# Static friction and contact area for a rigid graphite flake on graphite

**Student:** More contact area means more atoms on the substrate. Why shouldn't the static friction grow in proportion to the area?

**Lecturer:** Because the lateral forces are vectors, and they can cancel. Let us fix the premises first.

- The flake and the substrate are rigid, and the twist angle $\theta$ is held fixed, with $\theta=0$ at registry.
- The flake's bottom layer has $N$ primitive cells at positions $\mathbf r_j$. Each has energy $u(\mathbf r_j+\mathbf s)$ at flake displacement $\mathbf s$, and these energies add.
- $u$ has the substrate's period, and besides a constant it contains the six shortest reciprocal vectors $\mathbf G$, of length $G=4\pi/(\sqrt3\,a)$.

Then

$$E(\mathbf s)=\sum_{\mathbf G}u_{\mathbf G}\,S(\mathbf G)\,e^{i\mathbf G\cdot\mathbf s}+\text{const},\qquad S(\mathbf G)=\sum_j e^{i\mathbf G\cdot\mathbf r_j}.$$

I define the static friction $F_s$ as the maximum of $|\nabla E|$ over all $\mathbf s$.

**Student:** A maximum is awkward for a disordered flake. Can you trade it for an average?

**Lecturer:** Yes. Let $F_{\rm rms}$ be the root mean square of $|\nabla E|$ over displacements. Different harmonics average to zero against each other, so

$$F_{\rm rms}^2=\sum_{\mathbf G}G^2|u_{\mathbf G}|^2|S(\mathbf G)|^2 .$$

A maximum is at least the rms value. It is also at most $\sum_{\mathbf G} G|u_{\mathbf G}||S(\mathbf G)|$, which by the Cauchy–Schwarz inequality for six terms is at most $\sqrt6\,F_{\rm rms}$. Hence

$$F_{\rm rms}\le F_s\le\sqrt6\,F_{\rm rms},$$

and both share one exponent in $N$. For one cell, write $f_{\rm rms}=(\sum_{\mathbf G}G^2|u_{\mathbf G}|^2)^{1/2}$ and $f=\max|\nabla u|$, both taken to be nonzero. They may depend on $\theta$, through the orientation of the cell's second atom, but not on $N$.

## Route A: reciprocal space

**Student:** Start with registry.

**Lecturer:** At $\theta=0$ each $\mathbf G\cdot\mathbf r_j$ is a multiple of $2\pi$, taking a flake lattice point as origin. So $S=N$ and $F_s=Nf$.

For the amorphous flake I take a model: $N$ identical units whose positions are independent and uniform over the substrate cell. Averaging over such flakes,

$$\langle|S|^2\rangle=N+\sum_{j\ne k}\langle e^{i\mathbf G\cdot\mathbf r_j}\rangle\langle e^{-i\mathbf G\cdot\mathbf r_k}\rangle=N,$$

since each single average vanishes. Therefore $\langle F_{\rm rms}^2\rangle=Nf_{\rm rms}^2$, and the friction scales as $N^{1/2}$.

**Student:** A twisted crystal is neither aligned nor random. What replaces those averages?

**Lecturer:** Poisson summation. Take a disc of radius $R$ centred on a flake lattice point, with cell area $A_c=\sqrt3a^2/2$ and $N=\pi R^2/A_c$. With $\mathbf K'$ running over the flake's reciprocal lattice,

$$S(\mathbf G)=\frac1{A_c}\sum_{\mathbf K'}\int_{\rm disc}e^{i(\mathbf G-\mathbf K')\cdot\mathbf r}\,d^2r .$$

Let $\mathbf K$ be $\mathbf G$ rotated by the twist. The moiré vector $\mathbf q=\mathbf G-\mathbf K$ has length

$$q=2G\sin(\theta/2).$$

I take $\theta\ll1$, so $q\ll G$.

**Student:** The sum has infinitely many terms. Why may you keep one?

**Lecturer:** Let the site weights fade smoothly from 1 to 0 across a rim of width $w$, with $1/G\ll w\ll1/q$. Every other vector is at least $G-q$ long, so the smooth rim suppresses its term. The $\mathbf q$ term hardly notices the rim, because its phase is nearly constant across $w$. That leaves

$$S=\frac{1}{A_c}\int_0^R2\pi r J_0(qr)\,dr=\frac{2\pi R}{A_c\,q}J_1(qR),\qquad \frac SN=\frac{2J_1(qR)}{qR}.$$

The disc of lattice points has sixfold symmetry, so $S$ is real and equal for all six $\mathbf G$. Thus $E=S\,u(\mathbf s)$ up to a constant, and

$$F_s=f\,|S|=f\,\frac{2\pi R}{A_c\,q}|J_1(qR)| .$$

**Student:** I want to see that with a sharp edge.

**Lecturer:** Take graphite's $a=$ 2.461 Å (300 K, compiled value listed by Wikipedia), $R=$ 10 nm and a twist of 1°. Adding $\cos(\mathbf G\cdot\mathbf r_j)$ cell by cell over the sharp-edged disc gives $S=$ −799. The Bessel formula gives −792. They agree to within one twentieth.

**Student:** But $J_1$ has zeros. At such a radius your friction vanishes, so where is the power law?

**Lecturer:** In the envelope. For $qR\gg1$, $J_1(x)\to\sqrt{2/(\pi x)}\cos(x-3\pi/4)$, so

$$S\to\frac{2}{A_c\,q}\sqrt{\frac{2\pi R}{q}}\,\cos\!\left(qR-\frac{3\pi}{4}\right).$$

At fixed twist the envelope grows as $R^{1/2}$. Inserting $R=\sqrt{NA_c/\pi}$,

$$S_{\rm env}=2^{3/2}\pi^{1/4}\,(A_cq^2)^{-3/4}\,N^{1/4}.$$

The mean of $\cos^2$ over a period is $1/2$, so the rms over neighbouring radii has the same exponent.

**Student:** And how wide is the peak at registry?

**Lecturer:** Solve $2J_1(x)/x=1/2$. The first root is $x_h=$ 2.22. With $q\simeq G\theta$, the half width at half height of $|S|/N$ is

$$\theta_h=\frac{x_h}{GR}=\frac{\sqrt3\,x_h}{4\pi}\,\frac aR .$$

The coefficient of $a/R$ is 0.305. For our flake $\theta_h$ is 0.431°.

## Route B: forces and the rim, in real space

**Student:** That leans on Poisson summation and a Bessel function. Can you get there without either?

**Lecturer:** Yes. At registry every cell sits at the same place in its substrate cell, so every cell feels the same force. The total is $N$ times one force, with maximum $Nf$.

In the amorphous model the forces $\mathbf f_j=-\nabla u(\mathbf r_j+\mathbf s)$ are independent. Their mean is zero, because the gradient of a periodic function integrates to zero over a period cell. Variances of independent vectors add:

$$\langle|\mathbf F|^2\rangle=N\,\langle|\mathbf f_j|^2\rangle=Nf_{\rm rms}^2 .$$

This gives $N^{1/2}$ directly from the forces.

**Student:** For the twisted disc the forces aren't independent. What cancels them?

**Lecturer:** A shift of the flake by one of its own lattice vectors. For a flake lattice point, $\mathbf K\cdot\mathbf r$ is a multiple of $2\pi$, so $e^{i\mathbf G\cdot\mathbf r}=e^{i\mathbf q\cdot\mathbf r}$. Let $D$ be the set of sites and $\mathbf t$ a primitive flake vector with $\mathbf q\cdot\mathbf t\neq0$. Shifting every site multiplies the sum by $e^{i\mathbf q\cdot\mathbf t}$. Subtracting the original sum,

$$(e^{i\mathbf q\cdot\mathbf t}-1)\,S=\sum_{\text{sites gained}}e^{i\mathbf q\cdot\mathbf r}-\sum_{\text{sites lost}}e^{i\mathbf q\cdot\mathbf r}.$$

Sites common to $D$ and its shifted copy drop out. For our flake of 5995 cells, 186 gained and lost sites remain, all at the rim.

**Student:** So the friction should scale with the perimeter, as $N^{1/2}$?

**Lecturer:** No, the perimeter sets an upper bound. The phase $\mathbf q\cdot\mathbf r$ varies along the rim, and the terms partly cancel. Let $\mathbf n$ be the outward normal and $\varphi$ its angle from $\mathbf q$. An arc $dl=R\,d\varphi$ gains $(\mathbf n\cdot\mathbf t)\,dl/A_c$ sites, a negative value meaning a loss. The part of $\mathbf t$ perpendicular to $\mathbf q$ contributes an odd function of $\varphi$ and integrates to zero. For $|\mathbf q\cdot\mathbf t|\ll1$ the left side becomes $i(\mathbf q\cdot\mathbf t)S$, so

$$S=\frac{R}{i\,qA_c}\int_{0}^{2\pi}\cos\varphi\;e^{iqR\cos\varphi}\,d\varphi .$$

For $qR\gg1$ the phase oscillates rapidly except near $\varphi=0$ and $\varphi=\pi$, where it is stationary. Put $\cos\varphi\simeq\pm(1-\phi^2/2)$, with $\phi$ measured from each point. The Fresnel integral $\int e^{\mp iqR\phi^2/2}d\phi=\sqrt{2\pi/(qR)}\,e^{\mp i\pi/4}$ then gives

$$S\to\frac{R}{i\,qA_c}\sqrt{\frac{2\pi}{qR}}\left[e^{i(qR-\pi/4)}-e^{-i(qR-\pi/4)}\right]
=\frac{2}{A_c\,q}\sqrt{\frac{2\pi R}{q}}\,\sin\!\left(qR-\frac\pi4\right).$$

Since $\sin(x-\pi/4)=\cos(x-3\pi/4)$, this is Route A's result, prefactor included. Two rim arcs with lengths of order $\sqrt{R/q}$ carry the friction. That square root is the $N^{1/4}$.

**Student:** Stationary phase needs $qR\gg1$, but the peak has $qR$ of order one. How do you get its width here?

**Lecturer:** With two inequalities. From $\cos x\ge1-x^2/2$, and the mean of $(\mathbf q\cdot\mathbf r)^2$ over a uniformly filled disc, $q^2R^2/4$,

$$\frac SN\ge1-\frac{q^2R^2}{8}.$$

From the rim integral, with $\int_0^{2\pi}|\cos\varphi|\,d\varphi=4$,

$$\frac{|S|}N\le\frac{4R}{qA_cN}=\frac{4}{\pi qR}.$$

The first keeps $S/N$ at or above one half up to $qR=2$. The second keeps $|S|/N$ at or below one half from $qR=8/\pi$ on. So

$$\frac{2}{GR}\le\theta_h\le\frac{8}{\pi GR},$$

which proves a width of order $a/R$ in this continuum limit. Route A's $x_h$ lies between the two bounds.

## What the exponents do and do not say

**Student:** Does $N^{1/4}$ mean that a twisted crystal slides more easily than an amorphous flake of equal size?

**Lecturer:** Not at every size. The table uses the twist of 1°. Its last three columns are the force factors: $S$ at registry, the rms $S$ of the amorphous model, and $S_{\rm env}$.

| $R$ (nm) | $N$ | registry | amorphous | twisted |
|---|---|---|---|---|
| 10 | 5990 | 5990 | 77.4 | 819 |
| 160 | 1.53 × 10⁶ | 1.53 × 10⁶ | 1240 | 3280 |
| 2560 | 3.93 × 10⁸ | 3.93 × 10⁸ | 1.98 × 10⁴ | 1.31 × 10⁴ |

From row to row $N$ grows by a factor 256, the amorphous factor by 16 and the twisted one by 4. The twisted flake starts above the amorphous one and ends below it. Setting $S_{\rm env}=\sqrt N$ gives the crossing

$$N_\times=\frac{64\pi}{(A_cq^2)^3},$$

here 7.51 × 10⁷ cells, or a radius of 1120 nm. These sizes belong to the rigid model.

Flake radius $R$ is varied in the plot, which shows the table's three force factors on logarithmic axes, with the twist held at 1°. The registry line is the steepest and stays above the other two. The twisted envelope rises most slowly and falls below the amorphous line at the marked radius of 1120 nm.

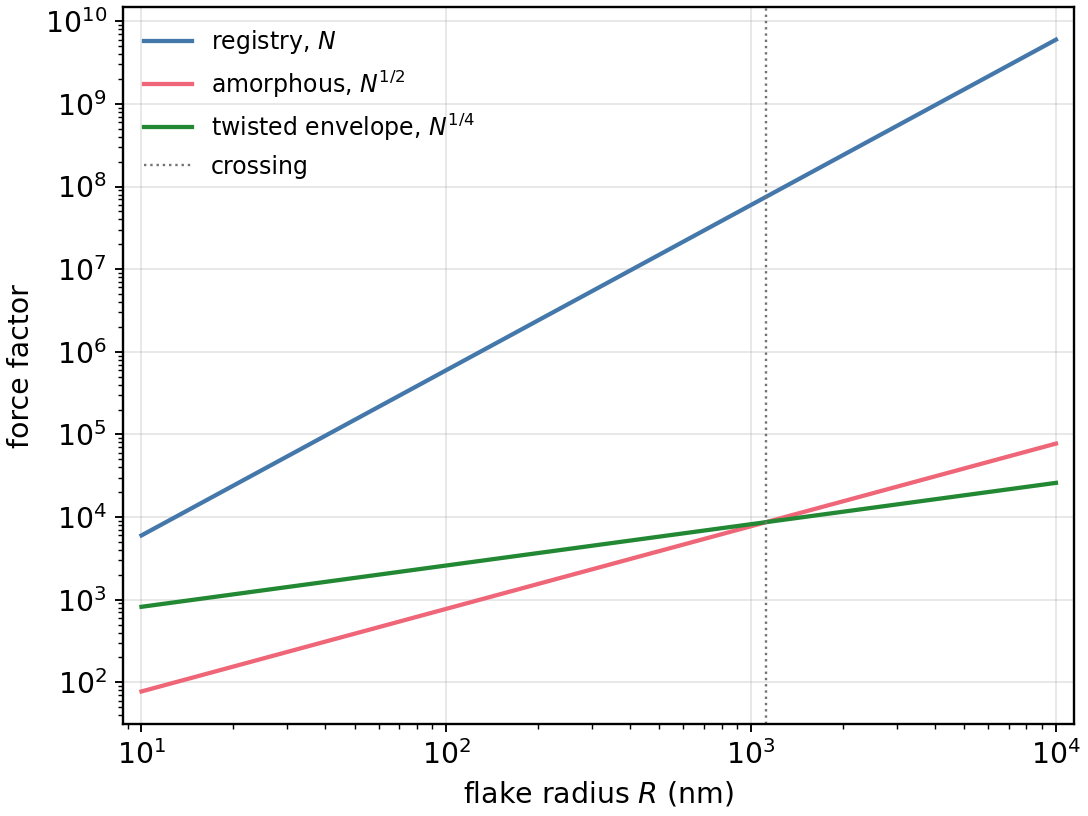

## What each route assumes

**Student:** Which premises are shared, and which belong to one route?

**Lecturer:** Both use a rigid flake at fixed small twist, additive cell energies, six harmonics, a circular edge with $R\gg a$, and independent uniform positions for the amorphous model.

- **Route A** adds Poisson summation with the smallest vector $\mathbf q$ kept. Its Bessel formula covers the peak and the tail; the exponent $1/4$ needs $qR\gg1$.
- **Route B** adds rim sites spread evenly along the edge and $|\mathbf q\cdot\mathbf t|\ll1$. Its exponent needs $qR\gg1$ for the stationary phase; its bounds on the width need a uniformly filled disc instead.

Under these premises the friction scales as $N$ at registry, as $N^{1/2}$ for the amorphous flake, and with an envelope $N^{1/4}$ for the twisted disc.